# Lateral spread of substrate electrons under an absorbing cell array

## Statement

An electron is released in the p-well at lateral position $r=0$ and depth $z$ below the cell array. It diffuses with constant $D$, without field or recombination. The array is modelled as a laterally infinite absorbing plane at depth 0. The landing density $p$ is the probability per unit area that the electron is collected there at distance $r$.

**Without a lower boundary** (p-type half-space),

$$p_\infty(r;z)=\frac{z}{2\pi(r^2+z^2)^{3/2}}\;\to\;\frac{z}{2\pi r^3}\qquad(r\gg z).$$

**With a deep n-well**, modelled as a second absorbing plane at depth $W$, and $0<z<W$,

$$p_W(r;z)=\frac1{W^2}\sum_{n=1}^{\infty}n\sin\frac{n\pi z}{W}\,K_0\!\left(\frac{n\pi r}{W}\right)\;\to\;\frac{\sin(\pi z/W)}{W^2}\sqrt{\frac{W}{2r}}\;e^{-\pi r/W}\qquad(r\gg W),$$

where $K_0$ is the modified Bessel function of the second kind.

**Smallest model: one transverse mode.** Let the release depth be random with density $s(z)=\frac{\pi}{2W}\sin\frac{\pi z}{W}$ on $0<z<W$. The series then reduces to a single term,

$$p_1(r)=\frac{\pi}{4W^2}\,K_0\!\left(\frac{\pi r}{W}\right),$$

and the probability of landing on the array beyond distance $R$ is

$$P_1(R)=\frac{\pi R}{2W}\,K_1\!\left(\frac{\pi R}{W}\right).$$

## Proof for one mode

Let $c$ be the concentration belonging to one released electron, and $G=\int_0^\infty c\,dt$. Since $c$ tends to zero at late times, integrating the diffusion equation over time gives

$$D\nabla^2G=-s(z)\,\delta^2(\mathbf r),\qquad G=0\ \text{at depths }0\text{ and }W.$$

The landing density is the time-integrated flux into the array, $p=D\,\partial_zG$ at depth 0.

Try $G=A\,K_0(kr)\sin kz$ with $k=\pi/W$. Both boundary conditions hold. In the plane,

$$(\nabla_r^2-k^2)K_0(kr)=-2\pi\,\delta^2(\mathbf r),$$

because $-2\pi r\,\partial_rK_0(kr)\to2\pi$ as $r\to0$. Matching the source requires $2\pi DA=\pi/(2W)$, so $A=1/(4WD)$. The flux $DAk\,K_0(kr)$ is $p_1$, and $D$ has cancelled.

From $\frac{d}{dt}[tK_1(t)]=-tK_0(t)$, integration of $2\pi r\,p_1$ from $R$ to infinity gives $P_1(R)$. As $R\to0$ it tends to $1/2$: the array collects half the electrons and the deep n-well the other half.

## Proof of the general forms

**Half-space.** For a point release at depth $z$, an image of opposite sign at $-z$ makes $G$ vanish on the array. At depth $\zeta$,

$$G=\frac1{4\pi D}\left[\frac1{\sqrt{r^2+(\zeta-z)^2}}-\frac1{\sqrt{r^2+(\zeta+z)^2}}\right].$$

Then $D\,\partial_\zeta G$ at $\zeta=0$ is $p_\infty$.

**Two planes.** Expand the point release as

$$\delta(\zeta-z)=\frac2W\sum_{n\ge1}\sin\frac{n\pi z}{W}\sin\frac{n\pi\zeta}{W}.$$

Solving each mode as above gives the series for $p_W$.

For the far decay, put $x=\pi r/W$. The function $e^xK_0(x)=\int_0^\infty e^{-x(\cosh t-1)}dt$ decreases with $x$, so $K_0(nx)\le e^{-(n-1)x}K_0(x)$. The terms with $n\ge2$ therefore add up in magnitude to at most

$$K_0(x)\left[\frac1{(1-e^{-x})^2}-1\right],$$

whose bracket vanishes as $x\to\infty$. The first term remains, and $K_0(x)\to\sqrt{\pi/(2x)}\,e^{-x}$ gives the stated limit.

## Numbers and comparison

Take a model triple-well array with $W=$ 1000 nm. The table compares three dimensionless densities:

- $W^2p_1$, the one-mode model;
- $W^2q_1$, where $q_1=\int_0^W s(z)\,p_\infty(r;z)\,dz$ is the same release without the deep n-well;
- $W^2p_W$, a point release at $z=$ 250 nm with the deep n-well.

| $r$ (nm) | $W^2p_1$ | $W^2q_1$ | $W^2p_W$ | $p_W/p_1$ |
|---|---|---|---|---|
| 1000 | 0.0232 | 0.0509 | 0.0228 | 0.982 |
| 2000 | 7.20 × 10⁻⁴ | 0.00869 | 6.51 × 10⁻⁴ | 0.904 |
| 4000 | 9.59 × 10⁻⁷ | 0.00120 | 8.64 × 10⁻⁷ | 0.900 |

The last column approaches $\frac4\pi\sin\frac{\pi z}{W}=$ 0.900, the ratio of the two first-mode amplitudes. The point release thus has the same far decay as the one-mode model, with a different amplitude.

Without the deep n-well, the mean release depth $W/2$ gives the tail $q_1\to W/(4\pi r^3)$. The second absorbing plane replaces this power law by $r^{-1/2}e^{-\pi r/W}$.

At large $r$ the two curves with the deep n-well fall almost as straight lines on the logarithmic scale, while the curve without it flattens and stays far above them. Plotted are the three dimensionless densities of the table against $r$, for $W=$ 1000 nm and a point release at $z=$ 250 nm.

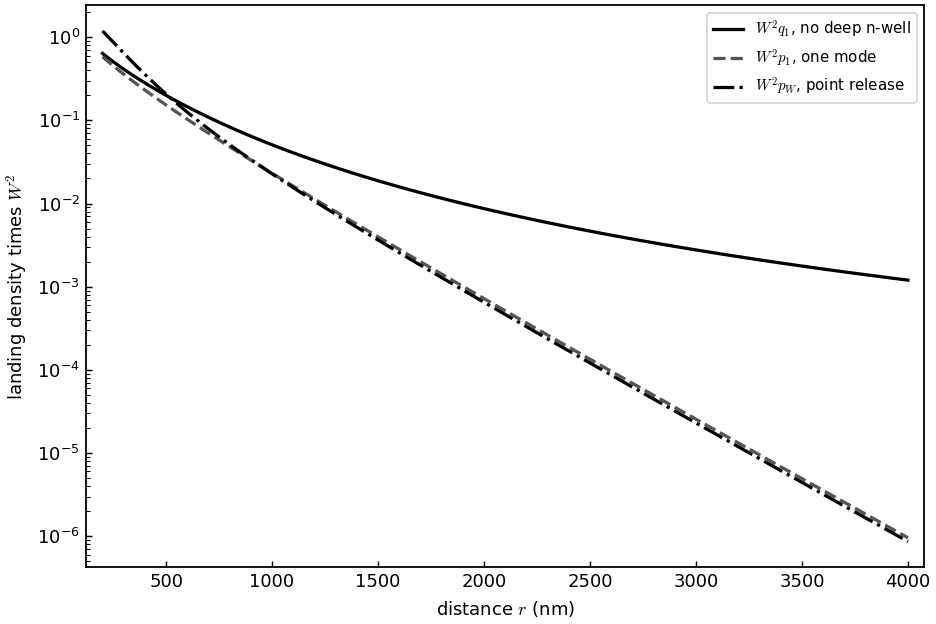

For the release profile $s(z)$, the probability of landing on the array beyond 2000 nm is 0.00310 with the deep n-well. Without it, integrating $2\pi r\,p_\infty$ gives $z/\sqrt{R^2+z^2}$ for each depth, and the average over $s(z)$ is 0.239.